Student: A ground-state generalised gradient approximation (GGA) for exchange multiplies the local-density energy by a function of the reduced gradient. Why can't I keep that function at finite temperature and multiply it by the thermal factor of the uniform gas?

Lecturer: Because the gradient term has a temperature dependence of its own, which we shall derive. Here are the premises. The electrons are nonrelativistic and spin-unpolarised, at a temperature T > 0. We use Hartree atomic units with k_B = 1. The density n(r) is smooth, positive and periodic. Integrals over position run over one cell and integrals over a separation run over all space, so integration by parts leaves no surface terms.

We assume that n is the equilibrium density of noninteracting electrons with Hamiltonian H = −∇²/2 + v and chemical potential ζ. By Mermin's theorem, n and T then fix the local chemical potential m(r) = ζ − v(r). With orbitals φᵢ and energies εᵢ, the density matrix of one spin is

γ(r, r′) = Σᵢ φᵢ(r) φᵢ*(r′)/[1 + exp((εᵢ − ζ)/T)],

and n(r) = 2γ(r, r). We define the exchange free energy as the Fock term of this system. Its factor 1/2 cancels against the sum over the two spins:

X[n, T] = −∫d³R ∫d³u |γ(R + u/2, R − u/2)|²/u.   (1)

Our local variables are

k = (3π²n)^(1/3),   T_F = k²/2,   t = T/T_F,   s = |∇n|/(2kn).

The exchange energy per electron in the ground-state local density approximation is e_x = −3k/(4π), so that n e_x = −k⁴/(4π³).

Student: At zero temperature exchange scales linearly when I compress the density. The Coulomb interaction knows nothing of temperature, so why should that change?

Lecturer: The occupations depend on it. Put n_g(r) = g³n(gr) with g > 0. The orbitals g^(3/2)φᵢ(gr) solve the Schrödinger equation in the potential g²v(gr), with energies g²εᵢ. If we also replace ζ by g²ζ and T by g²T, every occupation stays the same. These orbitals therefore form the noninteracting system of n_g at the temperature g²T, and its density matrix is g³γ(gr, gr′). In (1) the squared density matrix gives g⁶, the two volume elements give g⁻⁶, and 1/u gives g. Hence X[n_g, g²T] = g X[n, T], or

X[n_g, T] = g X[n, T/g²].   (2)

Now define a GGA as a functional ∫f_x(n, |∇n|, T) d³r whose integrand is a smooth function of n and the vector ∇n, and demand that it obey (2). Changing the integration variable to gr shows that

f_x(g³n, g⁴|∇n|, g²T) and g⁴ f_x(n, |∇n|, T)

have the same integral for every density.

Student: Equal integrals don't imply equal integrands.

Lecturer: For this class of integrands they do. Call the difference D. Its integral vanishes for every density, and so does its functional derivative. For a density varying along one axis, with derivatives n′ and n″, this reads

∂D/∂n − n′ ∂²D/∂n∂n′ − n″ ∂²D/∂n′² = 0.

At a given point n″ can be chosen independently of n and n′, so D is linear in n′. It is also even in n′, so it is independent of n′. Then ∂D/∂n = 0, and a constant with zero integral is zero.

The two integrands are thus equal for every g, and at each point we may choose g = 1/k. The three scaled arguments become 1/(3π²), 2s/(3π²) and t/2. So f_x is k⁴ times a function of s and t, which we write as

f_x = n e_x(n) F(s, t).   (3)

Student: That leaves a whole function of two variables open.

Lecturer: We fix its behaviour at small s by evaluating (1) for a slowly varying m at fixed T, through second order in derivatives. Take m < 0 everywhere for the moment. Then all εᵢ exceed ζ, and the geometric series for the Fermi function gives

γ = Σⱼ (−1)^(j+1) K_a,   a = j/T,   j = 1, 2, 3, …

Here K_a is the matrix element of exp[−a(H − ζ)] between R + u/2 and R − u/2. Its Wigner–Kirkwood expansion through second order, with m and its derivatives taken at R, is

K_a = (2πa)^(−3/2) exp[am − u²/(2a)] × {1 + a²∇²m/12 + a³|∇m|²/24 + a(u·∇)²m/24}.   (4)

Setting u = 0 and dropping the derivatives gives the density of the uniform gas,

N(m) = 2 Σⱼ (−1)^(j+1) (2πa)^(−3/2) exp(am) = 2(T/2π)^(3/2) Φ_(1/2)(m/T).

The Fermi–Dirac integrals are normalised as

Φ_ν(η) = [1/Γ(ν + 1)] ∫₀^∞ x^ν dx/[1 + exp(x − η)]

for ν > −1, and dΦ_ν/dη = Φ_(ν−1) defines the lower orders. Write Nᵢ for the i-th derivative of N with respect to m. Each derivative brings down one factor a, so (4) at u = 0 gives

n = N(m) + δn,   δn = N₂∇²m/12 + N₃|∇m|²/24.   (5)

Student: But (1) is quadratic in γ. You get a double sum, with a Coulomb integral in every term.

Lecturer: Each of those integrals is Gaussian. A pair of terms with parameters a and b carries the weight exp[−(a + b)u²/(2ab)]/u, whose integral over all u is 4πab/(a + b). The mean of u² with this weight is 2ab/(a + b), and the angular average of (u·∇)²m is u²∇²m/3. The last terms in the braces of the two kernels therefore add up to ab∇²m/36. The pair contributes to the integrand of the R integral the amount

−[P/(a + b)] × {1 + [(a² + b²)/12 + ab/36]∇²m + (a³ + b³)|∇m|²/24},   (6)

where P = exp[(a + b)m]/(2π²√(ab)). Comparison with the series for N supplies the rule for summing over pairs, with the alternating signs understood:

Σ aⁱ bˡ P = π Nᵢ₊₁ Nₗ₊₁.   (7)

Student: That rule has no room for the denominator a + b.

Lecturer: We remove it in each order. Call the sum of the zeroth-order terms f₀(m). Differentiating with respect to m multiplies each term by a + b, so (7) gives

df₀/dm = −πN₁²,   with f₀ → 0 as m → −∞.   (8)

In the second-order terms we integrate by parts, which replaces P∇²m by −(a + b)P|∇m|². Since a³ + b³ = (a + b)(a² − ab + b²), the derivative terms in the braces of (6) become

−(a + b)[(a² + b²)/24 + 5ab/72] |∇m|².

The denominator cancels, and (7) yields

X = ∫d³R {f₀(m) + π[N₁N₃/12 + 5N₂²/72] |∇m|²}.   (9)

Student: You assumed m < 0. A degenerate gas has m > 0, where your series diverges.

Lecturer: The coefficients of the gradient expansion are momentum integrals of the Fermi function and its derivatives. At T > 0 that function has no poles on the real axis, so the coefficients are analytic in m along the whole real axis. The Nᵢ are analytic there too. By the identity theorem, (5), (8) and (9) extend from negative m to all real m.

Student: Even so, (9) is a functional of the potential, and we want one of the density.

Lecturer: Define m₀ at each point by N(m₀) = n. By (5), m = m₀ − δn/N₁ through second order, and then (8) gives

f₀(m) = f₀(m₀) + πN₁δn.

Integration by parts turns N₁N₂∇²m into −(N₂² + N₁N₃)|∇m|². The added term πN₁δn is thus equivalent to

−π[N₂²/12 + N₁N₃/24] |∇m|².

Add this to the gradient term of (9). In a term that is already of second order we may put m = m₀ and ∇m = ∇n/N₁, so

X = ∫d³r {f₀(m₀) − (π/72)[(N₂/N₁)² − 3N₃/N₁] |∇n|²}.   (10)

To bring this to the form (3), put η = m₀/T. The condition N(m₀) = k³/(3π²) becomes

Φ_(1/2)(η) = 4/(3√π t^(3/2)),   (11)

which has one solution η for each t because Φ_(1/2) increases from zero to infinity. Define the ratios ρᵢ = Φ_(−1/2−i)(η)/Φ_(−1/2)(η), so that Nᵢ₊₁/N₁ = ρᵢ/Tⁱ. In (8) we have πN₁² dm = [T²/(2π²)] Φ_(−1/2)² dη, and in (10) we have |∇n|² = 4k²n²s². Dividing the integrand of (10) by n e_x = −T_F²/π³ gives the thermal gradient expansion

F = A_x(t) + μB_x(t)s² + …,   μ = 8/81,   (12)

A_x(t) = (π/2) t² ∫ Φ_(−1/2)(η′)² dη′,   with η′ running from −∞ to η,

B_x(t) = (ρ₁² − 3ρ₂)/t².

Student: The split between μ and B_x looks arbitrary.

Lecturer: It is the convention that makes B_x tend to 1 as t → 0. In that limit m₀ → T_F and N → (2m)^(3/2)/(3π²). Then N₂/N₁ = 1/(2m) and N₃/N₁ = −1/(4m²), so B_x → 1/4 + 3/4 = 1. Integrating (8) gives f₀ → −k⁴/(4π³), so A_x → 1 as well. Our μ is therefore the coefficient obtained by expanding in gradients first and letting T go to zero afterwards.

For t → ∞, every Φ_ν tends to exp(η) and every ρᵢ tends to 1. With (11) this gives

A_x → 4/(9t),   B_x → −2/t².

That settles your first question. A ground-state GGA multiplied by A_x(t) has a gradient coefficient proportional to A_x, which is positive at every t. The coefficient in (12) changes sign.

Student: So scaling and (12) together determine the finite-temperature GGA?

Lecturer: They don't. Adding s⁴C(t), with any smooth function C, preserves both. We need a further premise: F is built from a single shape function F_x, and temperature rescales its height and its argument,

F(s, t) = U(t) F_x(V(t)s²),   F_x(0) = 1,   F_x′(0) = μ.

Expanding gives F = U + μUVs² + …, and comparison with (12) requires U = A_x and UV = B_x. Since A_x is positive, we can divide by it:

f_x = n e_x(n) A_x(t) F_x(s_2x),   s_2x = s² B_x(t)/A_x(t).   (13)

This is the finite-temperature GGA. It obeys (2) because it has the form (3). It reproduces the uniform gas and the second-order gradient term at every t. As t → 0 it becomes the ground-state GGA with enhancement factor F_x(s²).

Student: But s_2x is negative wherever B_x is. If I take F_x(y) = 1 + μy/(1 + μy/κ), with a positive constant κ, I hit a pole at y = −κ/μ.

Lecturer: You do, so F_x has to be chosen smooth on the whole real axis. The exchange free energy (1) is negative, and a positive F_x keeps that sign. A model with both properties is

F_x(y) = 1 + κ tanh(μy/κ),   0 < κ < 1.   (14)

It has the required value and slope at y = 0 and lies between 1 − κ and 1 + κ. The choice (14) is an assumption, whereas (13) holds for any admissible shape function.

Student: For the potential, can I use the ground-state GGA formula with t as a parameter? The temperature is fixed, after all.

Lecturer: T is fixed, but t = T/T_F(n) is not. Since T_F is proportional to n^(2/3),

∂t/∂n = −2t/(3n),   ∇t = −(2t/3)∇n/n.

Both enter the functional derivative at fixed T,

v_x = ∂f_x/∂n − ∇·(∂f_x/∂∇n).

Regard F as a function of p = s² and t, and let the subscripts p and t denote partial derivatives. We have n e_x ∝ n^(4/3) and p ∝ |∇n|² n^(−8/3), so

∂f_x/∂n = e_x[(4/3)F − (8/3)pF_p − (2/3)tF_t],

∂f_x/∂∇n = e_x F_p ∇n/(2k²n).

The factor e_x/(k²n) is proportional to n^(−4/3). With the abbreviations

q = ∇²n/(4k²n),   w = ∇n·∇p/(4k²n),

the divergence of the second expression is

2e_x[qF_p − (4/3)pF_p + wF_pp − (2/3)tpF_pt].

On subtracting, the terms in pF_p cancel, and v_x = v₁ + v₂ with

v₁ = e_x[(4/3)F − 2qF_p − 2wF_pp],

v₂ = e_x[−(2/3)tF_t + (4/3)tpF_pt].   (15)

Your proposal gives v₁. The first term of v₂ comes from ∂t/∂n, and the second from ∇t in the divergence.

Student: B_x passes through zero. Won't derivatives of s_2x make the potential singular there?

Lecturer: Write them out. Put y = s_2x, and let a prime on A_x, B_x or F_x denote the derivative with respect to its own argument. From (13),

F_p = B_x F_x′,   F_pp = B_x² F_x″/A_x,

F_t = A_x′(F_x − yF_x′) + pB_x′F_x′,

F_pt = B_x′F_x′ + yF_x″(B_x′ − B_x A_x′/A_x).

Inserting these in (15) and using pB_x/A_x = y gives

v₁ = e_x[(4/3)A_x F_x − 2qB_x F_x′ − 2wB_x² F_x″/A_x],

v₂ = (2/3)e_x[−tA_x′(F_x − yF_x′ + 2y²F_x″) + p tB_x′(F_x′ + 2yF_x″)].   (16)

No term divides by B_x, so its zero causes no singularity. For the thermal derivatives, differentiate (11) to obtain t dη/dt = −(3/2)Φ_(1/2)/Φ_(−1/2), and use dρᵢ/dη = ρᵢ₊₁ − ρ₁ρᵢ. The definitions under (12) then give

tA_x′ = 2A_x − (3π/4)t² Φ_(1/2) Φ_(−1/2),

tB_x′ = −2B_x − [3Φ_(1/2)/(2t²Φ_(−1/2))] (5ρ₁ρ₂ − 2ρ₁³ − 3ρ₃).   (17)

Student: Is there an independent check that v₂ belongs there?

Lecturer: Take the uniform gas. By (8) its exchange potential is df₀/dn = −πN₁ = −√(T/2π) Φ_(−1/2). Equation (16) gives e_x[(4/3)A_x − (2/3)tA_x′], and (17) reduces this to (π/2)e_x t² Φ_(1/2) Φ_(−1/2). Substituting (11) and e_x = −3k/(4π) produces the same −√(T/2π) Φ_(−1/2). For t → ∞ we have tA_x′ → −A_x, so the bracket tends to 2A_x, while v₁ supplies 4A_x/3. Omitting v₂ would lose one third of the potential in that limit.

Student: What does all this amount to for warm dense hydrogen?

Lecturer: Take a density parameter r_s = 2 and T = 60000 K. The mean electron density is n₀ = 3/(4πr_s³) = 0.0298 bohr⁻³. At this density k = 0.960 bohr⁻¹, T_F = 1.45 × 10⁵ K, t = 0.413 and e_x = −6.23 eV. Equation (11) gives η = 2.01, and (12) and (17) give

A_x = 0.673,   B_x = 1.12,   tA_x′ = −0.326,   tB_x′ = −1.49.

For the inhomogeneity we assume the model profile

n(z) = n₀[1 + Δ sin(2πz/L)],

with an assumed amplitude Δ = 0.5. As its period we assume L = n₀^(−1/3) = 3.22 bohr, the edge of a cube that holds one proton on average. In (14) we assume κ = 0.8. The results from here on belong to this model.

At z = 0 the density equals n₀, so the thermal functions above apply. There s = πΔ/(kL) = 0.508 and q = 0. For a density varying along one axis, differentiating p gives w = 2pq − (8/3)p², which here is −0.177. The gradient variable and the thermal variable are

s² = 0.258,   s_2x = 0.427.

Since B_x exceeds A_x at this t, temperature enlarges the argument of the shape function, by the factor 1.66. Equation (14) gives F_x = 1.042, and (13) gives F = 0.701. The exchange free energy per electron at this point is e_x F = −4.37 eV, of which −0.177 eV is the gradient correction. Your first proposal, A_x F_x(s²), would give a gradient correction of −0.107 eV.

The enhancement factor F is plotted against s at fixed t = 0.413, for the GGA (13) and for your first proposal, both with the shape function (14) and κ = 0.8, together with the gradient expansion (12). All three start from the uniform-gas value A_x = 0.673, but only (13) follows the expansion at small s, where the gradient correction of your proposal is too small by the factor 1.66. At large s the two model curves bend towards the same bound A_x(1 + κ) = 1.21, while the expansion keeps growing.

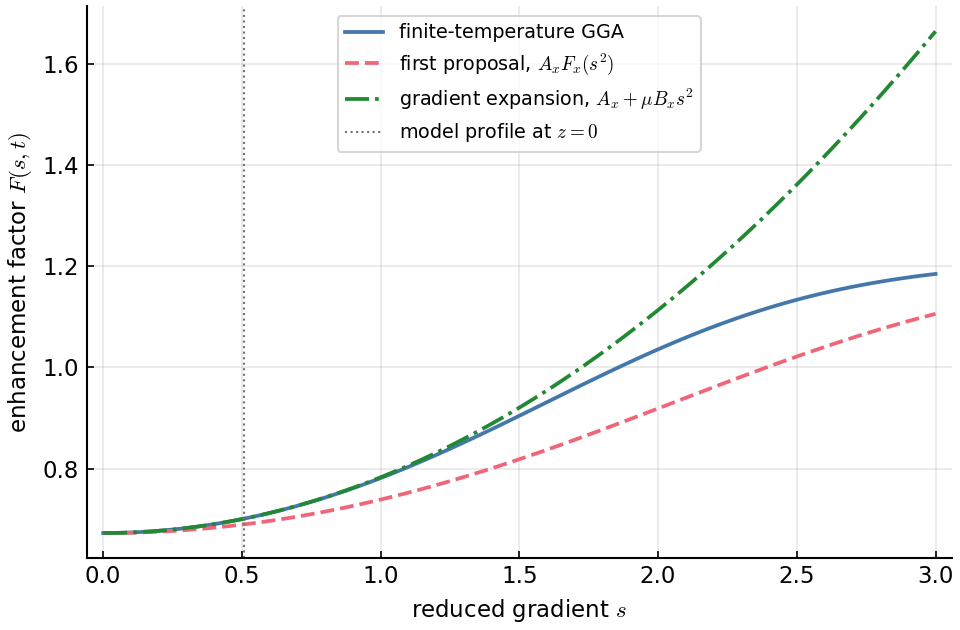

For the potential, (16) gives v₁ = −5.82 eV and v₂ = −1.20 eV, so v_x = −7.02 eV. The terms that arise from the density dependence of t deepen the potential and make up 17 percent of it at this point.